# Exchange constants from the high-temperature series to second order

**Problem.** Spins of length $S$ sit on $N$ equivalent sites and interact through

$$H=\sum_{\text{pairs } i<j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j .$$

(a) Express the susceptibility by pair correlations. (b) Find the spin traces needed. (c) Derive $C/(\chi T)$ to order $1/T^2$. (d) Derive the magnetic heat capacity to the same order. (e) Compare with molecular-field theory and find the order at which the arrangement of the bonds enters. (f) Extract two exchange constants for a simple cubic $S=1$ magnet.

## Premises and conventions

1. Each pair is counted once, and positive $J_{ij}$ is antiferromagnetic. Spin operators are dimensionless. Pairs without exchange have $J_{ij}=0$.
2. Equivalent sites means that the sums
$$p_1=\sum_j J_{ij}\equiv\sum_jJ_j,\qquad p_2=\sum_j J_{ij}^2\equiv\sum_jJ_j^2$$
do not depend on $i$.
3. A field $B$ along $z$ adds $-g\mu_B B M$ with $M=\sum_i S_i^z$. The factor $g$ is the same on all sites, and there is no anisotropy.
4. The susceptibility per spin is $\chi=\partial(g\mu_B\langle M\rangle/N)/\partial B$ at $B=0$. We write $X=S(S+1)$, $\beta=1/(k_BT)$ and $C=(g\mu_B)^2X/(3k_B)$.
5. $N$ is finite, with periodic boundaries where a crystal is meant. The partition function is then a finite sum of exponentials that is positive at $\beta=0$, so thermal averages have Taylor series in $\beta$. The periodic cluster is large enough to reproduce the neighbours and triangles of the crystal.

The average at infinite temperature is $\langle A\rangle_0=\mathrm{Tr}\,A/(2S+1)^N$. It factorises over sites. The pair operator is abbreviated $h_{ij}=\mathbf S_i\cdot\mathbf S_j$, so that $H=\sum_b J_b h_b$, with $b$ running over all pairs.

## (a) Susceptibility as a sum of pair correlations (4 marks)

Each $h_{ij}$ is a scalar under joint rotation of its two spins, so it commutes with $S_i^z+S_j^z$, and therefore $[H,M]=0$. The partition function in the field is

$$Z(B)=\mathrm{Tr}\,e^{-\beta H}e^{\beta g\mu_B BM}.$$

Here $g\mu_B\langle M\rangle=\beta^{-1}\partial\ln Z/\partial B$. A second derivative at $B=0$, where $\langle M\rangle=0$ by rotational symmetry, gives

$$\chi=\frac{(g\mu_B)^2\beta}{N}\langle M^2\rangle ,\qquad \frac{\chi T}{C}=\frac{3\langle M^2\rangle}{NX}.$$

At $B=0$ the three components of the total spin have equal mean squares. Hence

$$\langle M^2\rangle=\frac13\Big\langle\Big(\sum_i\mathbf S_i\Big)^2\Big\rangle
=\frac{NX}{3}+\frac23\sum_{p}\langle h_p\rangle ,$$

where $p$ runs over all pairs, with or without exchange. This yields

$$\boxed{\frac{\chi T}{C}=1+\frac{2}{NX}\sum_p\langle h_p\rangle}\tag{1}$$

The remaining task is to expand $\langle h_p\rangle$ to order $\beta^2$.

## (b) Spin traces (6 marks)

**One site.** Single-site traces are unchanged by rotations.

- No vector is invariant under all rotations, so $\langle S^a\rangle_0=0$.
- An invariant tensor of rank two is a multiple of $\delta_{ab}$. Its trace is $\langle\mathbf S^2\rangle_0=X$, so $\langle S^aS^b\rangle_0=\tfrac X3\delta_{ab}$.
- An invariant tensor of rank three is a multiple of $\varepsilon_{abc}$, so $\langle S^aS^bS^c\rangle_0=\kappa\,\varepsilon_{abc}$. Multiplying $[S^x,S^y]=iS^z$ by $S^z$ and averaging gives $2\kappa=iX/3$. Thus
$$\langle S^aS^bS^c\rangle_0=\frac{iX}{6}\,\varepsilon_{abc}.$$

**One and two pair operators.** Since $\langle S^a\rangle_0=0$, every site that appears must appear at least twice. Therefore $\langle h_b\rangle_0=0$. Two different pairs leave at least one site with a single operator, so $\langle h_bh_{b'}\rangle_0=0$ for $b\ne b'$. For equal pairs,

$$\langle h_b^2\rangle_0=\sum_{a,c}\Big(\frac X3\delta_{ac}\Big)^2=\frac{X^2}{3}.\tag{2}$$

**Three pair operators.** Three pairs have six ends. With at least two ends on each site that appears, at most three sites can take part.

*Two sites:* all three pairs coincide, and

$$\langle h_b^3\rangle_0=\sum_{a,c,d}\Big(\frac{iX}{6}\varepsilon_{acd}\Big)^2=-\frac{X^2}{36}\cdot 6=-\frac{X^2}{6}.\tag{3}$$

This average would vanish for commuting spin components, because $\kappa$ comes from the commutator.

*Three sites:* each site carries exactly two ends. A repeated pair would use up both ends on its two sites and leave the third pair without a partner site, so the pairs form the sides of a triangle. Then

$$\langle h_{12}h_{23}h_{13}\rangle_0=\Big(\frac X3\Big)^3\sum_{a,c,d}\delta_{ad}\,\delta_{ac}\,\delta_{cd}=\frac{X^3}{9}.\tag{4}$$

The order of the factors does not matter here, since $\langle S^aS^c\rangle_0$ is symmetric in $a$ and $c$.

## (c) The susceptibility series (8 marks)

Expand numerator and denominator of the thermal average:

$$\langle h_p\rangle=\frac{-\beta\langle Hh_p\rangle_0+\frac{\beta^2}{2}\langle H^2h_p\rangle_0+O(\beta^3)}{1+\frac{\beta^2}{2}\langle H^2\rangle_0+O(\beta^3)} .$$

The numerator starts at order $\beta$, because $\langle h_p\rangle_0=0$. The denominator differs from 1 at order $\beta^2$, because $\langle H\rangle_0=0$. The denominator thus first acts at order $\beta^3$ and may be replaced by 1 here.

**First order.** By (2), $\langle Hh_p\rangle_0=J_pX^2/3$. Summing over pairs counts each site's neighbours half, so $\sum_pJ_p=Np_1/2$. Insertion in (1) gives

$$-\frac{2\beta}{NX}\cdot\frac{X^2}{3}\cdot\frac{Np_1}{2}=-\frac{\beta Xp_1}{3}.$$

**Second order.** We need

$$\sum_p\langle H^2h_p\rangle_0=\sum_p\sum_{b,b'}J_bJ_{b'}\langle h_bh_{b'}h_p\rangle_0 .$$

Two classes of terms survive:

- $b=b'=p$. By (3) these give $-\tfrac{X^2}{6}\sum_bJ_b^2=-\tfrac{X^2}{6}\cdot\tfrac{Np_2}{2}$.
- $b\neq b'$ with one common site, and $p$ joining the two free ends. The pair $p$ is fixed by $b$ and $b'$, and it need not carry any exchange. For a given common site $i$, the ordered choices contribute
$$\sum_{j\ne k}J_{ij}J_{ik}=p_1^2-p_2 .$$
By (4) these terms give $\tfrac{X^3}{9}N(p_1^2-p_2)$.

Insertion in (1), with the factor $\beta^2/2$, gives

$$\frac{2}{NX}\cdot\frac{\beta^2}{2}\,N\Big[-\frac{X^2p_2}{12}+\frac{X^3}{9}(p_1^2-p_2)\Big]
=\beta^2\Big[\frac{X^2p_1^2}{9}-\Big(\frac{X^2}{9}+\frac{X}{12}\Big)p_2\Big].$$

Collecting the terms,

$$\frac{\chi T}{C}=1-u+u^2-v+O(\beta^3),\qquad u=\frac{\beta Xp_1}{3},\quad v=\beta^2\,\frac{X(4X+3)}{36}\,p_2 .$$

**Inversion.** To second order,

$$\frac{1}{1-u+u^2-v}=1+(u-u^2+v)+u^2+O(\beta^3)=1+u+v+O(\beta^3).$$

The terms in $p_1^2$ cancel, and the result is

$$\boxed{\frac{C}{\chi T}=1+\frac X3\,\frac{\sum_jJ_j}{k_BT}+\frac{X(4X+3)}{36}\,\frac{\sum_jJ_j^2}{(k_BT)^2}+O(T^{-3})}\tag{5}$$

## (d) The magnetic heat capacity (4 marks)

At $B=0$, with $\langle H\rangle_0=0$, the logarithm of the partition function is

$$\ln Z=\ln Z_0+\frac{\beta^2}{2}\langle H^2\rangle_0-\frac{\beta^3}{6}\langle H^3\rangle_0+O(\beta^4).$$

The energy is $E=-\partial\ln Z/\partial\beta=-\beta\langle H^2\rangle_0+\tfrac{\beta^2}{2}\langle H^3\rangle_0+O(\beta^3)$. The heat capacity follows from $dE/dT=-k_B\beta^2\,dE/d\beta$:

$$\frac{dE}{dT}=k_B\beta^2\langle H^2\rangle_0-k_B\beta^3\langle H^3\rangle_0+O(\beta^4).\tag{6}$$

By (2), $\langle H^2\rangle_0=\tfrac{X^2}{3}\sum_bJ_b^2=NX^2p_2/6$. Per spin,

$$\boxed{C_{\rm mag}=k_B\,\frac{X^2}{6}\,\frac{\sum_jJ_j^2}{(k_BT)^2}+O(T^{-3})}\tag{7}$$

## (e) Molecular field and arrangement of bonds (6 marks)

**Molecular field.** Replace the neighbours of a spin by their common mean $s=\langle S^z\rangle$. The spin then sees the field $B_{\rm eff}=B-p_1s/(g\mu_B)$. The linear response of a free spin is $s=g\mu_BXB_{\rm eff}/(3k_BT)$. Solving for $s$,

$$s\Big(1+\frac{Xp_1}{3k_BT}\Big)=\frac{g\mu_BXB}{3k_BT}\quad\Rightarrow\quad \Big(\frac{C}{\chi T}\Big)_{\rm MF}=1+\frac{Xp_1}{3k_BT}.$$

This is a Curie–Weiss law $\chi=C/(T-\theta)$ with

$$\theta=-\frac{X}{3k_B}\sum_jJ_j .$$

Its first-order coefficient agrees with (5). Correlations therefore leave the $\theta$ defined by the $1/T$ coefficient unchanged. The molecular field has no $1/T^2$ term in $C/(\chi T)$, whereas (5) has a positive one whenever any $J_j$ is nonzero, whatever the signs of the exchange constants.

**Arrangement of the bonds.** To second order, (5) and (7) contain the structure through the neighbour sums $p_1$ and $p_2$ alone. At third order this ends. From (3) and (4), with six orders of the three sides of a triangle,

$$\langle H^3\rangle_0=-\frac{X^2}{6}\sum_bJ_b^3+\frac{2X^3}{3}\sum_{\triangle}J_{12}J_{23}J_{13}.\tag{8}$$

By (6), closed triangles thus enter $C_{\rm mag}$ at order $T^{-3}$.

For the susceptibility, compare a ring of three and a ring of four spins $S=\tfrac12$, with equal bonds $J$ and $x=\beta J$. In both rings each spin has two neighbours with exchange $J$, so all sums $\sum_jJ_j^n$ agree. From (a), $C/(\chi T)=NX/\langle\mathbf S_{\rm tot}^2\rangle$.

- *Three spins:* $H=\tfrac J2(\mathbf S_{\rm tot}^2-\tfrac94)$. One quartet has energy $\tfrac34J$, and two doublets have energy $-\tfrac34J$. Hence
$$\frac{C}{\chi T}=\frac{3(1+e^{3x/2})}{5+e^{3x/2}}=1+\frac x2+\frac{x^2}{4}+\frac{x^3}{32}+\dots$$
- *Four spins:* $H=J(\mathbf S_1+\mathbf S_3)\cdot(\mathbf S_2+\mathbf S_4)$. If both diagonal pairs are triplets, the total spins 0, 1, 2 have energies $-2J$, $-J$, $J$. The other seven states have energy zero, and six of them have total spin 1. Hence
$$\frac{C}{\chi T}=\frac{7+e^{2x}+3e^{x}+5e^{-x}}{4+2e^{x}+10e^{-x}}=1+\frac x2+\frac{x^2}{4}+\frac{x^3}{12}+\dots$$

The series agree with each other and with (5) through second order, and they differ at third order. For general $S$ the third-order coefficient therefore cannot be written with neighbour sums alone.

The exact curves of the two rings start together at small $x$ and then separate, with the ring of four rising well above the ring of three. Plotted is $C/(\chi T)$ against $x=\beta J$ for $S=\tfrac12$ and antiferromagnetic bonds, together with the second-order series and the molecular-field line, which are the same for both rings. The molecular-field line falls below both exact curves, while the second-order series follows them further before it, too, fails to describe either ring.

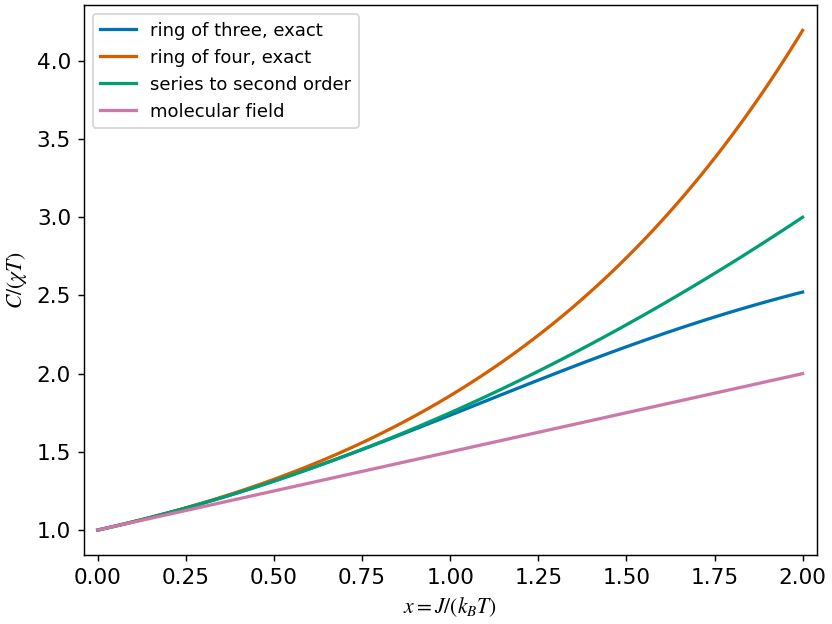

## (f) Extraction for a simple cubic magnet with S = 1 (8 marks)

**Model.** Take a model magnet of the KNiF$_3$ kind: spins $S=1$, hence $X=2$, on a simple cubic lattice. Let 6 first neighbours couple with $J_1$ and 12 second neighbours with $J_2$, and set all other exchange to zero. The numbers below belong to this model.

**Readings.** Let made-up high-temperature fits supply the leading coefficients

$$\Theta=\lim_{T\to\infty}T\Big(\frac{C}{\chi T}-1\Big),\qquad K=\lim_{T\to\infty}\frac{T^2C_{\rm mag}}{k_B},$$

with $\Theta$ = 420 K and $K$ = 40000 K². In the convention of part (e), $\theta=-\Theta$.

**Neighbour sums.** With $j_n=J_n/k_B$, equations (5) and (7) give

$$s_1=6j_1+12j_2=\frac{3\Theta}{X},\qquad s_2=6j_1^2+12j_2^2=\frac{6K}{X^2}.$$

The values are $s_1$ = 630 K and $s_2$ = 6.00 × 10⁴ K².

**Solution.** Substituting $j_1=s_1/6-2j_2$ in the second equation gives $36j_2^2-4s_1j_2+s_1^2/6-s_2=0$, so

$$j_2=\frac{2s_1\mp\sqrt{36s_2-2s_1^2}}{36},\qquad j_1=\frac{s_1}{6}-2j_2 .$$

There are two solutions, A for the upper sign and B for the lower. They share $p_1$ and $p_2$, so the second-order term of (5) cannot separate them.

**Choice by the third order.** Per site the lattice has $3J_1^3+6J_2^3$ as its sum of cubed bonds. Its triangles contain an even number of first-neighbour sides, because a first-neighbour step changes the parity of the sum of the coordinates and a second-neighbour step keeps it. Each second-neighbour pair has two common first neighbours, which gives 12 triangles $J_1J_1J_2$ per site. Each second-neighbour pair also has four common second neighbours. With 6 such pairs per site and each triangle counted from its three sides, this gives 8 triangles $J_2J_2J_2$ per site. From (6) and (8), the coefficient of $T^{-3}$ in $C_{\rm mag}/k_B$ is

$$c_3=\frac{X^2}{6}\big(3j_1^3+6j_2^3\big)-\frac{2X^3}{3}\big(12j_1^2j_2+8j_2^3\big).$$

| Solution | $J_1/k_B$ (K) | $J_2/k_B$ (K) | $c_3$ (K³) |
|---|---|---|---|
| A | 99.9 | 2.53 | 3.77 × 10⁵ |
| B | −29.9 | 67.5 | −1.58 × 10⁷ |

The coefficient is positive for A and negative for B, so its sign selects the solution.

**Effect of the second-order term.** For $X=2$ its coefficient in (5) is $\tfrac{11}{18}s_2$. At $T$ = 1000 K, the series truncated after second order gives $C/(\chi T)$ = 1.457. Reading $\Theta$ from this single value as $T[C/(\chi T)-1]$ would give 457 K, which exceeds the true coefficient by 36.7 K. The leading term (7) at the same temperature gives a molar heat capacity of 0.333 J/(mol K).